# Defect density frozen in on cooling

In the model of a self-assembled block copolymer film defined by the premises below, cooling lowers both the equilibrium defect density and the rate at which defects are removed. Under these premises, the film ends with a defect density set by equilibrium at a freezing temperature $T_f$, which depends on the cooling rate, and not by equilibrium at the final temperature.

## 1. Premises

Let $n$ be the mean number of defects per unit film area, $T$ the absolute temperature and $k$ Boltzmann's constant.

**Premise 1: independent defects of one kind.** A defect is a localized object, such as a bound dislocation pair counted as one unit. Each defect is removed independently of the others, with a probability per unit time

$$\lambda(T)=\nu\,e^{-E/kT}. \tag{1}$$

Here $E$ is the activation energy for removal and $\nu$ is a rate prefactor. New defects are created thermally at a rate $g(T)$ per unit area that does not depend on $n$.

**Premise 2: Boltzmann equilibrium.** At a fixed temperature the equilibrium density is

$$n_{\rm eq}(T)=n_0\,e^{-U/kT}. \tag{2}$$

The formation energy $U$ is the energy of a defect above the perfect pattern, a quantity distinct from the barrier $E$. The prefactor $n_0$ is the areal density of possible defect sites multiplied by any entropy factor of formation. The four parameters $\nu$, $E$, $n_0$ and $U$ are positive constants, and the film stays in its ordered phase throughout.

**Premise 3: a linear ramp.** The film has a uniform temperature $T(t)=T_0-rt$, which falls at a constant rate $r>0$ from $T_0$ to $T_1$. Creation and removal rates depend on the instantaneous temperature. The initial density $n_i$ has any value up to $n_0$, and the density at the end of the ramp is called $n_1$.

**Premise 4: slow cooling through the freezing range.** The ramp starts well above the freezing temperature and ends well below it, and $E/kT_f\gg1$. Section 3 defines $T_f$, and Section 5 turns "well above" and "well below" into inequalities.

## 2. The rate equation

By Premise 1, the density changes by creation minus removal: $dn/dt=g-\lambda n$. At a fixed temperature the equilibrium density must be stationary, which requires $g=\lambda n_{\rm eq}$. Therefore

$$\frac{dn}{dt}=-\lambda(T)\,\bigl[n-n_{\rm eq}(T)\bigr]. \tag{3}$$

The removal rate $\lambda$ is thus also the rate of relaxation toward equilibrium, and $1/\lambda$ is the relaxation time.

Introduce three dimensionless quantities:

$$x=\frac{E}{kT},\qquad a=\frac{U}{E},\qquad \Lambda=\frac{\nu E}{kr}. \tag{4}$$

The variable $x$ increases as the film cools, and a slow ramp has a large $\Lambda$. In these terms $\lambda=\nu e^{-x}$ and $n_{\rm eq}=n_0e^{-ax}$. With $dT/dt=-r$, the chain rule gives

$$\frac{dx}{dt}=\frac{Er}{kT^2}\equiv\frac1\tau,\qquad \tau=\frac{kT^2}{Er}. \tag{5}$$

Since $d\ln\lambda/dt=-dx/dt=-1/\tau$, the time $\tau$ is the local time scale on which the ramp reduces the relaxation rate by a factor $e$. The corresponding temperature interval is $r\tau=kT^2/E$.

Multiply Eq. (3) by $\tau$ and use $T=E/kx$, so that $\tau=E/(krx^2)$. The result is

$$\frac{dn}{dx}=-\rho(x)\,(n-n_{\rm eq}),\qquad \rho(x)=\lambda\tau=\Lambda\,\frac{e^{-x}}{x^2}. \tag{6}$$

The function $\rho$ counts how many relaxation times fit into the time $\tau$.

## 3. The freezing temperature

As $x$ runs from zero to infinity, $\rho$ decreases monotonically from infinity to zero. It therefore passes through 1 at a single point $x_f$. We define the freezing temperature as $T_f=E/kx_f$, the temperature at which the relaxation time $1/\lambda$ equals $\tau$.

Written out, the condition $\rho=1$ reads $\nu e^{-E/kT_f}\,kT_f^2/(Er)=1$. Taking the logarithm gives

$$\boxed{\;\frac{E}{kT_f}=\ln\frac{\nu kT_f^2}{Er}\;} \tag{7}$$

The unknown appears on both sides. To solve for it, write the same condition as $x_f^2e^{x_f}=\Lambda$, take the square root and divide by 2:

$$\frac{x_f}{2}\,e^{x_f/2}=\frac{\sqrt\Lambda}{2}.$$

The principal branch of the Lambert function, $W(z)$, is defined for $z>0$ as the positive solution of $We^{W}=z$. Hence

$$x_f=2\,W\!\left(\frac{\sqrt\Lambda}{2}\right),\qquad T_f=\frac{E}{kx_f}. \tag{8}$$

Because $x_f$ grows without bound with $\Lambda$, the condition $x_f\gg1$ of Premise 4 is met by sufficiently slow cooling. So far $T_f$ is a definition, and its connection with the final density has to come from the solution of Eq. (6).

## 4. Solving the rate equation

Define

$$u(x)=\int_x^\infty\rho(y)\,dy=\Lambda\,\frac{\mathrm E_2(x)}{x}, \tag{9}$$

where $\mathrm E_2(x)=\int_1^\infty e^{-xv}v^{-2}\,dv$ is the exponential integral of order 2. The second form follows from the substitution $y=xv$. Since $\rho\,dx=\lambda\,dt$, the quantity $u$ is the number of relaxation times still to come if the ramp were continued to absolute zero. It falls monotonically from infinity at $x\to0$ to zero at $x\to\infty$.

Shifting the integration variable by $x$ relates $u$ to $\rho$:

$$u(x)=\rho(x)\int_0^\infty\frac{e^{-y}}{(1+y/x)^2}\,dy .$$

For $y>0$ the factor $(1+y/x)^{-2}$ lies below 1 and, being convex, above its tangent $1-2y/x$. Integrating both bounds against $e^{-y}$ gives

$$\left(1-\frac2x\right)\rho(x)<u(x)<\rho(x). \tag{10}$$

At $x_f$, therefore, $u$ lies between $1-2/x_f$ and 1. This gives $T_f$ a second meaning: for large $x_f$, the whole of the ramp below $T_f$ is worth about one relaxation time.

Now use $u$ as the independent variable. Since $du/dx=-\rho$, Eq. (6) becomes $dn/du=n-n_{\rm eq}$. Multiplication by the integrating factor $e^{-u}$ turns this into

$$\frac{d}{du}\left(n\,e^{-u}\right)=-n_{\rm eq}\,e^{-u}.$$

Let $u_0$ and $u_1$ be the values of $u$ at $T_0$ and $T_1$, so that $u_0>u_1$. Integrating between them and solving for the final density gives

$$n_1=n_i\,e^{-(u_0-u_1)}+\int_{u_1}^{u_0}n_{\rm eq}\,e^{-(u-u_1)}\,du. \tag{11}$$

This solution rests on Premises 1 to 3 and involves no further approximation. The first term counts the initial defects that survive the ramp. In the second term, $n_{\rm eq}\,|du|=g\,dt$ is the density of defects created in one time step, and $e^{-(u-u_1)}$ is the probability that such a defect survives to the end.

## 5. The ends of the ramp drop out

Define the frozen-in density by extending the integral over all $u$:

$$n_\infty=\int_0^\infty n_{\rm eq}\,e^{-u}\,du. \tag{12}$$

The extension uses Eqs. (1) and (2) as mathematical functions outside the ramp and assumes nothing about the film there. The weight $e^{-u}$ integrates to 1, so $n_\infty$ is an average of equilibrium densities. It contains none of $n_i$, $T_0$ and $T_1$.

To compare it with the actual final density, multiply Eq. (11) by $e^{-u_1}$ and subtract Eq. (12):

$$n_1e^{-u_1}-n_\infty=n_ie^{-u_0}-\int_{u_0}^\infty n_{\rm eq}e^{-u}\,du-\int_0^{u_1}n_{\rm eq}e^{-u}\,du .$$

Neither $n_i$ nor $n_{\rm eq}$ exceeds $n_0$. The first term and the first integral thus both lie between 0 and $n_0e^{-u_0}$, and their difference is at most $n_0e^{-u_0}$ in magnitude.

The last integral covers temperatures below $T_1$, so it is at most $u_1n_{\rm eq}(T_1)$. The part of Eq. (12) with $u>u_1$ covers temperatures above $T_1$, which shows that $n_\infty\ge n_{\rm eq}(T_1)\,e^{-u_1}$. The last integral is therefore at most $u_1e^{u_1}n_\infty$. Adding the two bounds and dividing by $n_\infty$ gives

$$\left|\frac{n_1e^{-u_1}}{n_\infty}-1\right|\le\frac{n_0}{n_\infty}\,e^{-u_0}+u_1e^{u_1}. \tag{13}$$

It follows that $n_1\simeq n_\infty$ when

$$n_0\,e^{-u_0}\ll n_\infty\qquad\text{and}\qquad u_1\ll1. \tag{14}$$

These are the inequalities of Premise 4. The first says that the ramp starts hot enough to erase the initial state. The second says that it ends cold enough for a small fraction of one relaxation time to remain.

## 6. Evaluating the frozen-in density

Return to the variable $x$ in Eq. (12) and integrate by parts, using $dn_{\rm eq}/dx=-a\,n_{\rm eq}$:

$$n_\infty=\int_0^\infty n_{\rm eq}\,\frac{d\,e^{-u}}{dx}\,dx=a\int_0^\infty n_{\rm eq}\,e^{-u}\,dx .$$

The boundary terms vanish because $e^{-u}\to0$ as $x\to0$ and $n_{\rm eq}\to0$ as $x\to\infty$. Next measure $x$ from the freezing point by writing $x=x_f+s$. Then $n_{\rm eq}=n_{\rm eq}(T_f)\,e^{-as}$, and

$$\frac{n_\infty}{n_{\rm eq}(T_f)}=a\int_{-x_f}^\infty e^{-as}\,e^{-u}\,ds. \tag{15}$$

The freezing condition $\Lambda=x_f^2e^{x_f}$ eliminates $\Lambda$ from $\rho$, leaving $\rho=e^{-s}(1+s/x_f)^{-2}$. Insert this into Eq. (9), expand in $1/x_f$ at fixed $s$, and use $\int_s^\infty ye^{-y}dy=(s+1)e^{-s}$:

$$u=\int_s^\infty\frac{e^{-y}\,dy}{(1+y/x_f)^2}=e^{-s}\left[1-\frac{2(s+1)}{x_f}+O(x_f^{-2})\right]. \tag{16}$$

An expansion at fixed $s$ is justified because the integrand of Eq. (15) is confined to a range of $s$ that does not grow with $x_f$. On the cold side, $s>0$, it is smaller than $e^{-as}$. On the hot side, $s<0$, the part of Eq. (16) between $s$ and 0 gives $u\ge e^{-s}-1$, so the integrand is smaller than $\exp(1-as-e^{-s})$. Both bounds are integrable and independent of $x_f$. By the dominated convergence theorem, the limit of large $x_f$ may be taken inside the integral, with the lower end moved to $-\infty$.

Substitute $w=e^{-s}$, so that $s+1=1-\ln w$ and $|ds|=dw/w$. To first order in $1/x_f$, Eq. (16) gives $e^{-u}=e^{-w}[1+2w(1-\ln w)/x_f]$, and Eq. (15) becomes

$$\frac{n_\infty}{n_{\rm eq}(T_f)}\simeq a\int_0^\infty w^{a-1}e^{-w}\,dw+\frac{2a}{x_f}\int_0^\infty w^{a}(1-\ln w)\,e^{-w}\,dw .$$

By Euler's integral for the gamma function, the first term is $a\,\Gamma(a)=\Gamma(1+a)$. For the second, differentiate $\int_0^\infty w^ae^{-w}dw=\Gamma(1+a)$ with respect to $a$. This gives $\int_0^\infty w^a\ln w\,e^{-w}dw=\Gamma(1+a)\,\psi(1+a)$, where $\psi=\Gamma'/\Gamma$ is the digamma function. Collecting the terms,

$$n_\infty=\Gamma(1+a)\,n_{\rm eq}(T_f)\left[1+\frac{2a\,[1-\psi(1+a)]}{x_f}+O(x_f^{-2})\right]. \tag{17}$$

For large $x_f$ at fixed $a$, and under conditions (14), the density left at the end of the ramp is therefore

$$\boxed{\;n_1\simeq\Gamma\!\left(1+\frac UE\right)n_{\rm eq}(T_f)\;} \tag{18}$$

with $T_f$ from Eq. (7).

For $0<U/E\le2$ the gamma factor lies between 0.886 and 2, so the final density is the equilibrium density at $T_f$ to within a factor of 2 at this order. For larger ratios the factor has to be kept, since it equals $a!$ at integer $a$.

## 7. Consequences for the furnace recipe

**Excess over the final equilibrium.** Dividing Eq. (18) by Eq. (2) at $T_1$ gives

$$\frac{n_1}{n_{\rm eq}(T_1)}\simeq\Gamma(1+a)\,\exp\left[\frac Uk\left(\frac1{T_1}-\frac1{T_f}\right)\right]. \tag{19}$$

Once conditions (14) hold, lowering the final temperature increases this ratio and leaves the density itself at $n_\infty$. Raising the starting temperature likewise brings no further gain.

**Dependence on the cooling rate.** The logarithm of the freezing condition is $x_f+2\ln x_f=\ln(\nu E/k)-\ln r$. Differentiation gives $(1+2/x_f)\,dx_f=-d\ln r$. Since $T_f\propto1/x_f$, and $n_1\propto e^{-ax_f}$ by Eq. (18),

$$\frac{d\ln T_f}{d\ln r}=\frac1{x_f+2},\qquad \frac{d\ln n_1}{d\ln r}\simeq\frac UE\,\frac{x_f}{x_f+2}. \tag{20}$$

Slower cooling lowers both the freezing temperature and the density. The density follows a local power law in $r$, with an exponent that tends to $U/E$ for large $x_f$.

**Rate needed for a target density.** For a target $n_*$, Eq. (18) fixes the value $x_*$ at which freezing must occur. The condition $\rho(x_*)=1$ then fixes the rate:

$$x_*=\frac1a\ln\frac{\Gamma(1+a)\,n_0}{n_*},\qquad r_*=\frac{\nu E}{k}\,\frac{e^{-x_*}}{x_*^2}. \tag{21}$$

At the order of Eq. (18), any rate up to $r_*$ meets the target, provided conditions (14) hold at that rate.

## 8. Numerical illustration: furnace cooling of PS-b-PMMA lamellae

Consider a model of a lamellar polystyrene-block-poly(methyl methacrylate) film that obeys Premises 1 to 3 over the whole ramp. All five parameters in the table are assumed, so the results are those of the model and are not measured properties of PS-b-PMMA.

| Assumed parameter | Value |
|---|---|
| Removal barrier $E$ | 1.5 eV |
| Rate prefactor $\nu$ | 10¹⁴ s⁻¹ |
| Formation energy $U$ | 1.0 eV |
| Density prefactor $n_0$ | 10¹¹ cm⁻² |
| Initial density $n_i$ | 10⁹ cm⁻² |

The furnace cools the film from 520 K to 300 K at 0.01 K/s, which takes 6.11 hours. By Eq. (1), the relaxation time grows from 3.45 s at the start to 1.6 × 10¹¹ s at the end.

**Freezing temperature.** Equation (4) gives $a$ = 0.667 and $\Lambda$ = 1.74 × 10²⁰. Equation (8) then gives $x_f$ = 39.3 and $T_f$ = 443 K. At this temperature the relaxation time and $\tau$ both equal 1130 s, during which the furnace cools by 11.3 K.

**Conditions.** Equation (9) gives $u_0$ = 426 and $u_1$ = 3.2 × 10⁻⁹. The right side of Eq. (13) is 3.2 × 10⁻⁹, so conditions (14) are met.

**Final density.** The equilibrium density at $T_f$ is 0.428 cm⁻², and the gamma factor is 0.903. Equation (18) thus predicts 0.386 cm⁻². The first-order term of Eq. (17) raises this by 2.8 %, to 0.397 cm⁻². Numerical integration of the full solution, Eq. (11), gives 0.396 cm⁻².

The equilibrium density at the final temperature is 1.59 × 10⁻⁶ cm⁻², lower than the frozen-in density by a factor of 2.5 × 10⁵. On a wafer of diameter 300 mm, the model leaves a mean of 280 defects, against 0.0011 at the final equilibrium.

**Changing the rate.** The same calculation at three cooling rates gives the following values, with all densities in cm⁻².

| $r$ (K/s) | Ramp time (h) | $T_f$ (K) | $n_{\rm eq}(T_f)$ | Eq. (18) | Eq. (17) | Eq. (11) |
|---|---|---|---|---|---|---|
| 0.1 | 0.611 | 469 | 1.84 | 1.66 | 1.71 | 1.71 |
| 0.01 | 6.11 | 443 | 0.428 | 0.386 | 0.397 | 0.396 |
| 0.001 | 61.1 | 420 | 0.0992 | 0.0895 | 0.0919 | 0.0917 |

In each row Eq. (18) agrees with the full solution to within 3 %, and Eq. (17) to within half a percent. At the middle rate the exponent in Eq. (20) is 0.634, so a ramp ten times longer lowers the density by a factor of about 4.3. For a target of 0.1 cm⁻², Eq. (21) requires a rate of 0.0012 K/s.

**Shortening the ramp.** Because the ends drop out, the slow part of the recipe can be confined to a window around $T_f$. Cooling at 0.01 K/s from 490 K to 400 K, with the same initial density, takes 2.50 hours. By Eq. (11) it leaves 0.401 cm⁻², which is 1.1 % more than the full ramp leaves. This density exceeds the equilibrium value of 0.0252 cm⁻² at the end of the window, and the equilibrium value keeps falling below that temperature. By Eq. (3), the remaining cooling can therefore proceed at any rate without raising the defect density.

The figure compares the density during cooling at 0.1, 0.01 and 0.001 K/s with the equilibrium density $n_{\rm eq}(T)$, for the assumed parameters of the table. The curves are Eq. (11) for a ramp that has reached $T$, with the initial state erased ($u_0\to\infty$) and with $u\simeq e^{-s}$, the leading order of Eq. (16). Read from right to left, each curve follows equilibrium at first, leaves it in a window around its own $T_f$ and levels off at the value of Eq. (18), which is lower for slower cooling.

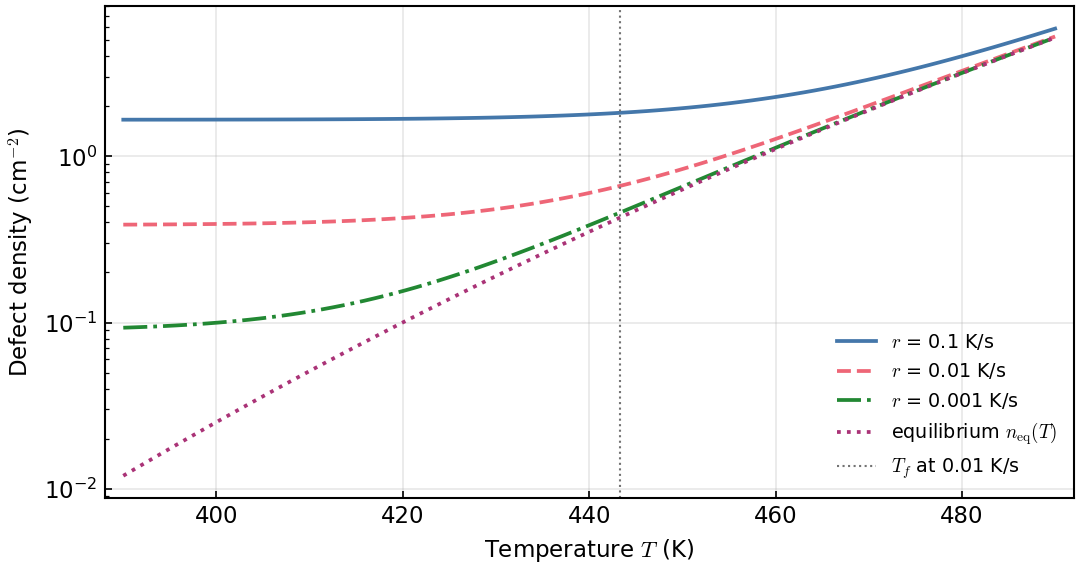

